Transient Debye–Waller factor of a heated lattice

1. Premises and conventions

A crystal in equilibrium at temperature T₀ is excited by a pump pulse, and the intensity I(t) of one Bragg reflection is recorded at a delay t. Its value before the excitation is I₀. For any quantity, Δ denotes the value at delay t minus the value before the excitation. The scattering vector is written Qn, where n is a unit vector and Q = (4π/λ) sin θ for wavelength λ and scattering angle 2θ. Reciprocal-lattice vectors accordingly include the factor 2π. Boltzmann's constant is k, and angle brackets denote a quantum-statistical average. Four premises are used.

(P1) The probe, which may consist of X-rays, electrons or neutrons, is scattered once, by identical atoms of mass M. Their coherent scattering amplitude f is unchanged by the excitation. The atoms are taken as stationary during the scattering of one probe particle, and the detector accepts all energy transfers. Up to a constant factor, the scattered intensity is then the equal-time average

S(t) = |f|² ⟨ |Σ_μ exp[iQ n·(R_μ + u_μ)]|² ⟩,   (1)

where R_μ is the site of atom μ and u_μ is its displacement.

(P2) The crystal is three-dimensional and harmonic, with periodic boundary conditions and fixed sites. It has N atoms, r in each cell, and hence N_c = N/r cells, with N large. The three uniform translations are left out, and all other modes have positive frequencies. In Sections 2 to 5 the frequencies and eigenvectors are unchanged by the excitation.

(P3) At each delay the density operator is a product of thermal states, one for each mode, and each mode may have its own temperature. The couplings that carry energy into and between the modes enter through the time dependence of these temperatures and in no other way.

(P4) All atoms have the same mean-square displacement along n. It is written ⟨u_n²⟩, with u_n = n·u.

2. Modes and their energies

Label an atom by its cell l and its position κ in the cell, and a mode by its wave vector q and branch j. The normal-mode expansion of the displacement is

u_lκ = Σ_qj [ħ/(2N_c M ω_qj)]^(1/2) [e_κ(qj) exp(iq·R_l) b_qj + h.c.].   (2)

Here R_l is the origin of cell l, h.c. is the Hermitian conjugate, and the operators obey [b_qj, b†_qj] = 1, while those of different modes commute. At each q the 3r eigenvectors form a complete orthonormal set, normalized over the cell by Σ_κ |e_κ(qj)|² = 1.

By (P3), a mode of frequency ω and temperature T holds m quanta with probability (1 − z)z^m, where z = exp(−ħω/kT). Summing the geometric series gives the mean occupation ν = z/(1 − z) and the mean energy

E(ω, T) = ħω(ν + 1/2) = (ħω/2) coth(ħω/2kT).   (3)

We write E_qj for this energy at the frequency and temperature of mode qj. The state is diagonal in the occupation numbers, so ⟨b⟩, ⟨bb⟩ and their conjugates vanish. In particular, every mean displacement is zero.

3. The average of a phase factor

Equation (1) requires the average of exp(iX), where X is Hermitian and linear in the mode operators. Take first a single mode, with X = γb + γ*b† and γ a complex number. The commutator of the two terms is a number, so the Baker–Campbell–Hausdorff formula gives

exp(iX) = exp(−|γ|²/2) exp(iγ*b†) exp(iγb).

Expand the last two exponentials. A diagonal matrix element receives contributions from the terms with equal powers σ of b† and b, for which ⟨m|(b†)^σ b^σ|m⟩ = m!/(m − σ)!. Therefore

⟨m|exp(iX)|m⟩ = exp(−|γ|²/2) Σ_σ (−|γ|²)^σ m!/[(σ!)²(m − σ)!] = exp(−|γ|²/2) L_m(|γ|²),

where σ runs from 0 to m and L_m is the Laguerre polynomial. The thermal average follows from the generating function of these polynomials,

(1 − z) Σ_m z^m L_m(y) = exp[−yz/(1 − z)] = exp(−νy).

Setting y = |γ|² gives ⟨exp(iX)⟩ = exp[−|γ|²(ν + 1/2)]. On the other hand, squaring X and averaging gives

⟨X²⟩ = |γ|² ⟨bb† + b†b⟩ = |γ|²(2ν + 1).   (4)

Comparison of the two expressions yields

⟨exp(iX)⟩ = exp(−⟨X²⟩/2).   (5)

For many modes, X is a sum of commuting terms, one for each mode. In a product state the averages of their exponentials multiply. Their variances add, because each term has zero mean. Equation (5) therefore holds for the whole lattice. No step required the modes to share a temperature, so it holds for every state allowed by (P3).

4. The transient Debye–Waller factor

Write the squared modulus in (1) as a double sum over atoms μ and μ′. Displacements at equal times commute, so (5) applies with X = Q n·(u_μ − u_μ′). By (P4),

⟨X²⟩ = 2Q²⟨u_n²⟩ − 2K_μμ′, with K_μμ′ = Q²⟨(n·u_μ)(n·u_μ′)⟩.

The intensity becomes

S = |f|² exp(−Q²⟨u_n²⟩) Σ_μμ′ exp[iQ n·(R_μ − R_μ′)] exp(K_μμ′).

Now split exp(K) into 1 and exp(K) − 1. The first part gives the squared modulus of the mean scattered amplitude, which is the Bragg intensity. The second gives the variance of that amplitude, which is the thermal diffuse scattering. We define I as the Bragg part, with the diffuse part subtracted:

I = |f|² |Σ_μ exp(iQ n·R_μ)|² exp(−Q²⟨u_n²⟩).   (6)

The amplitude of each atom is thus reduced by the Debye–Waller factor exp(−W), and the intensity by exp(−2W), where 2W = Q²⟨u_n²⟩. The first two factors in (6) do not depend on the delay, by (P1) and (P2). For a reflection with a nonzero structure factor they cancel in the ratio of intensities, leaving

ln[I₀/I(t)] = Q² Δ⟨u_n²⟩.   (7)

It remains to express the displacement through the mode energies. Project (2) on n and apply (4) to each mode. For an atom at position κ,

⟨(n·u_lκ)²⟩ = Σ_qj [ħ/(2N_c M ω_qj)] |n·e_κ(qj)|² (2ν_qj + 1) = [1/(N_c M)] Σ_qj |n·e_κ(qj)|² E_qj/ω_qj²,

where the second form uses (3). By (P4) this is the same for all κ, so it equals its average over the r atoms of the cell. Define the polarization weight

p_qj = Σ_κ |n·e_κ(qj)|²,

which reduces to (n·e)² for one atom per cell and a real eigenvector. With N = rN_c we obtain

⟨u_n²⟩ = [1/(NM)] Σ_qj p_qj E_qj/ω_qj².   (8)

Completeness of the eigenvectors gives Σ_j |n·e_κ(qj)|² = 1 for each q and κ. Summing over the r positions and the N_c wave vectors gives the sum rule

(1/N) Σ_qj p_qj = 1.   (9)

Leaving out the translations changes this sum by 1/N, which is dropped for large N.

Since the frequencies and weights are fixed, the energies carry the whole time dependence of (8), and the zero-point energies cancel in the difference. Combining (7) and (8) gives the transient Debye–Waller law:

ln[I₀/I(t)] = Q² Δ⟨u_n²⟩, with Δ⟨u_n²⟩ = [1/(NM)] Σ_qj p_qj ΔE_qj(t)/ω_qj².   (10)

Under (P1) to (P4), different orders of one reflection share the same n and therefore give the same value of ln(I₀/I)/Q². Equation (10) also shows how the signal depends on where the energy resides. Let an energy ε per atom be shared equally by a group of modes of frequency ω and mean weight p. Their energy changes add up to Nε, so they contribute

ln(I₀/I) = Q² p ε/(Mω²).   (11)

The same energy gives four times the signal at half the frequency, and none in modes polarized perpendicular to n. The intensity can therefore change while the total lattice energy stays constant.

5. The thermal Debye lattice

Suppose that all modes share one temperature, T₀ before the excitation and T at the delay considered. Introduce the weighted spectrum

g(ω) = (1/N) Σ_qj p_qj δ(ω − ω_qj),

whose integral is 1 by (9). Equation (8) becomes

⟨u_n²⟩ = (1/M) ∫ g(ω) E(ω, T) ω⁻² dω.

A Debye lattice is defined by g(ω) = 3ω²/ω_D³ for ω below a cutoff ω_D, and g = 0 above it. Its Debye temperature is Θ = ħω_D/k. Inserting (3) and substituting s = ω/ω_D gives the mean-square displacement U and the mean energy per mode Ē of such a spectrum:

U(Θ, T) = [3ħ²/(2MkΘ)] ∫₀¹ s coth(sΘ/2T) ds,   (12)

Ē(Θ, T) = (3kΘ/2) ∫₀¹ s³ coth(sΘ/2T) ds.   (13)

To find the change on heating, differentiate (3):

∂E/∂T = k C(ħω/kT), with C(x) = [(x/2)/sinh(x/2)]².

The factor ω² in the spectrum cancels the factor ω⁻² in the displacement, and so

∂U/∂T = [3ħ²/(MkΘ²)] G(T), with G(T) = ∫₀¹ C(sΘ/T) ds.

Integration from T₀ to T gives

Δ⟨u_n²⟩ = [3ħ²ΔT/(MkΘ²)] Ḡ,   (14)

where Ḡ is the mean of G over that temperature interval.

The ratio (sinh y)/y increases from 1 as y increases from zero. Hence C(x) decreases from 1, and G increases with temperature toward 1. If both temperatures are at least Θ, it follows that Ḡ lies between G(Θ) = 0.973 and 1. The approach to the limit follows from C(x) = 1 − x²/12 + …, which gives G = 1 − Θ²/(36T²) + … and Ḡ = 1 − Θ²/(36TT₀) + …. For a thermal Debye lattice well above Θ, therefore,

Δ⟨u_n²⟩ = 3ħ²ΔT/(MkΘ²), and ln(I₀/I) = 3ħ²Q²ΔT/(MkΘ²).   (15)

Because Ḡ < 1, equation (15) overestimates the signal of a heated Debye lattice at any finite temperature. In the opposite limit, with both temperatures far below Θ, substitute x = sΘ/T in G and extend the integral to infinity. Since ∫₀^∞ C(x) dx = π²/3, we find G = π²T/(3Θ) and

Δ⟨u_n²⟩ = π²ħ²(T² − T₀²)/(2MkΘ³),

which is no longer proportional to ΔT.

Equation (15) thus rests on three premises beyond those of (10): a common temperature, the Debye spectrum, and the classical limit. If the first and third hold for another spectrum, each mode gains kΔT and Δ⟨u_n²⟩ = (kΔT/M) ∫ g(ω) ω⁻² dω. This takes the form (15) when Θ is defined by 3ħ²/(kΘ)² = ∫ g(ω) ω⁻² dω, a definition that depends on n through g.

6. Loss of the restoring forces

Now replace heating by a sudden change of the forces. The crystal is in equilibrium at T₀ until t = 0, when each frequency jumps from ω to ω′. The sites and eigenvectors are unchanged, displacements and velocities are continuous at the jump, and the modes exchange no energy afterwards. These conditions replace (P3) for t > 0, while (P1) and (P4) are kept.

Work in the Heisenberg picture, so that averages are taken in the initial thermal state. Before the jump b varies as exp(−iωt). The initial velocity is therefore given by (2) with each b multiplied by −iω and each b† by +iω. After the jump each term obeys the oscillator equation with frequency ω′. The coefficient of b in (2) is thus multiplied by the solution with initial value 1 and initial slope −iω,

χ(t) = cos ω′t − i(ω/ω′) sin ω′t.

The displacement is still linear in the original operators, so (5), (6) and (7) remain valid. By (4), each term in (8) is multiplied by

|χ|² = 1 + (ω²/ω′² − 1) sin² ω′t.

Subtracting the initial value gives

Δ⟨u_n²⟩ = [1/(NM)] Σ_qj p_qj E(ω_qj, T₀) (1/ω′_qj² − 1/ω_qj²) sin² ω′_qj t.   (16)

If all restoring forces vanish, every ω′ tends to zero. Then (sin² ω′t)/ω′² tends to t², while (sin² ω′t)/ω² tends to zero. Equation (16) reduces to

Δ⟨u_n²⟩ = kT_kin t²/M, with kT_kin = (1/N) Σ_qj p_qj E(ω_qj, T₀).   (17)

The initial velocity has the coefficients of (2) multiplied by ∓iω, so its mean square along n is (8) without the factor 1/ω², which is kT_kin/M. Equation (17) therefore describes free flight with the velocities present before the jump. In the classical limit, kT₀ ≫ ħω for all modes, each energy equals kT₀ and the sum rule (9) gives T_kin = T₀. The decay is then

I(t) = I₀ exp(−Q²kT₀t²/M).   (18)

This inertial decay is Gaussian in time and involves no gain in kinetic energy. Outside the classical limit T_kin replaces T₀ in (18). Since coth y > 1/y for y > 0, equation (3) gives E > kT₀, so T_kin exceeds T₀ and the decay is faster. The intensity falls to I₀/e at the time

t_e = [M/(kT_kin)]^(1/2)/Q.   (19)

7. Illustration: a model of graphite with strongly coupled optical phonons

The model crystal is an AB stack of honeycomb layers of atoms with M = 12.011 amu, and it is taken to obey (P1) to (P4). It uses compiled values for graphite: the lattice constants a = 2.461 Å (Wikipedia) and c = 6.7076 Å (Lebedeva 2016), and the elastic constants C₁₁ = 1109 GPa and C₁₂ = 139 GPa (Savini 2010). Its phonon spectrum and relaxation law are assumed, so the temperatures and intensities below are those of the model.

The hexagonal cell has volume (√3/2)a²c and holds four atoms, at the fractional coordinates (0, 0, 0), (1/3, 2/3, 0), (0, 0, 1/2) and (2/3, 1/3, 1/2). For a crystal of volume V the number density is N/V = 114 nm⁻³, and the mass density is ρ = MN/V = 2270 kg/m³. We choose the (110) reflection, for which n lies in the basal plane and all four atoms scatter in phase. The two basal reciprocal vectors have length 4π/(√3 a) and enclose 60°, so their sum has length Q = 4π/a = 5.11 Å⁻¹.

The 3N modes are divided into three groups.

(a) The strongly coupled optical modes number 2ηN and are polarized in the basal plane. Their assumed fraction of the in-plane modes is η = 0.05, and they have a single frequency ω_h with the assumed quantum ħω_h = 170 meV.

(b) The other 2(1 − η)N in-plane modes are assumed to form two linear branches with a common cutoff. Their speeds are taken to be independent of direction and equal to the basal-plane sound speeds

v_L = (C₁₁/ρ)^(1/2) = 22.1 km/s,
v_T = [(C₁₁ − C₁₂)/(2ρ)]^(1/2) = 14.6 km/s.

A branch of speed v has Vω³/(6π²v³) modes below ω. Counting the modes of both branches fixes the cutoff,

ω_D³ = 12π²(1 − η)(N/V)/(v_L⁻³ + v_T⁻³),

and gives the Debye temperature Θ∥ = 2400 K.

(c) The remaining N modes are polarized perpendicular to the layers. They have a Debye spectrum with the assumed temperature Θ⊥ = 1000 K.

Group (c) has p = 0. In groups (a) and (b) the two in-plane directions are taken as equivalent, so the mean weight is p = 1/2 at each frequency. These groups contribute η and 1 − η to the sum (9), as the sum rule requires.

A film of thickness d = 30 nm at T₀ = 300 K uniformly absorbs a fluence F = 10 J/m². The energy per atom is ε = FV/(Nd) = 18.3 meV. Strong coupling means here that group (a) receives all this energy first, and t = 0 marks the end of that transfer. Group (a) has a temperature T_h and holds the excess energy ε_h per atom. Groups (b) and (c) form a bath with a common temperature T_b and hold the rest. By (3) and (13),

ε_h = 2η ΔE(ω_h, T_h),   (20)

ε − ε_h = 2(1 − η) ΔĒ(Θ∥, T_b) + ΔĒ(Θ⊥, T_b),   (21)

where each Δ is taken from the value at T₀. Setting T_h = T_b and adding the two equations gives the final temperature T_f = 475 K. At that temperature the optical modes keep ε_f = 0.247 meV per atom. We assume exponential relaxation with a time constant τ,

ε_h(t) = ε_f + (ε − ε_f) exp(−t/τ).

At each delay, (20) and (21) then determine the two temperatures. Equation (10), evaluated with (11) for group (a) and (12) for group (b), gives

ln[I₀/I(t)] = Q² [ε_h(t)/(2Mω_h²) + (1 − η) ΔU(Θ∥, T_b)].   (22)

The table lists the results. Its last column is the apparent temperature rise ΔT_app obtained by solving (15) for ΔT with the computed signal and Θ = Θ∥.

t/τ     T_h (K)     T_b (K)     ln(I₀/I)     ΔT_app (K)
0       3006        300         0.00287      52
1/2     2139        380         0.00367      67
1       1589        420         0.00409      75
2       995        456         0.00448      82
∞       475         475         0.00469      86

At t = 0 the signal is Q²ε/(2Mω_h²), which is independent of η. It corresponds to Δ⟨u_n²⟩ = 1.10 × 10⁻⁴ Å². The apparent rise of 52 K describes neither the optical modes, which are at 3006 K, nor the bath, which is still at T₀.

During relaxation the signal grows by a factor of 1.63 at constant total energy. It does so although 60 % of the energy ends in group (c), which does not affect this reflection. The growth comes from the factor 1/ω² in (10), which gives a larger weight to the energy reaching the low-frequency modes of group (b).

Equation (22) splits the (110) signal into the contributions of groups (a) and (b), which are plotted with their sum against the bath temperature as it rises from 300 K to 475 K at the fixed energy ε = 18.3 meV per atom. The points mark the delays listed in the table. The optical contribution falls almost to zero, but group (b) gains more signal than group (a) loses, so the sum rises from 0.00287 to 0.00469.

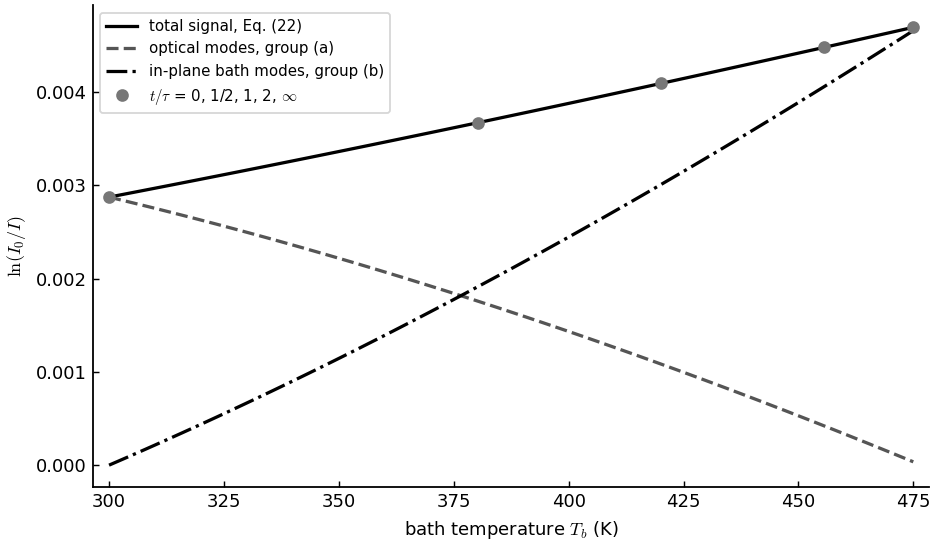

In the final state the lattice is thermal, but both T₀ and T_f lie below Θ∥, and the factor in (14) is Ḡ = 0.511. Equation (15) then returns a rise of 86 K, smaller than the model's true rise of 175 K.

If the same crystal instead lost all its restoring forces at T₀, equation (17) would give

kT_kin = η E(ω_h, T₀) + (1 − η) Ē(Θ∥, T₀),

so that T_kin = 915 K. By (19) the (110) intensity would fall to I₀/e in 24.6 fs, whereas the classical form (18), which omits the zero-point motion, gives 43.0 fs.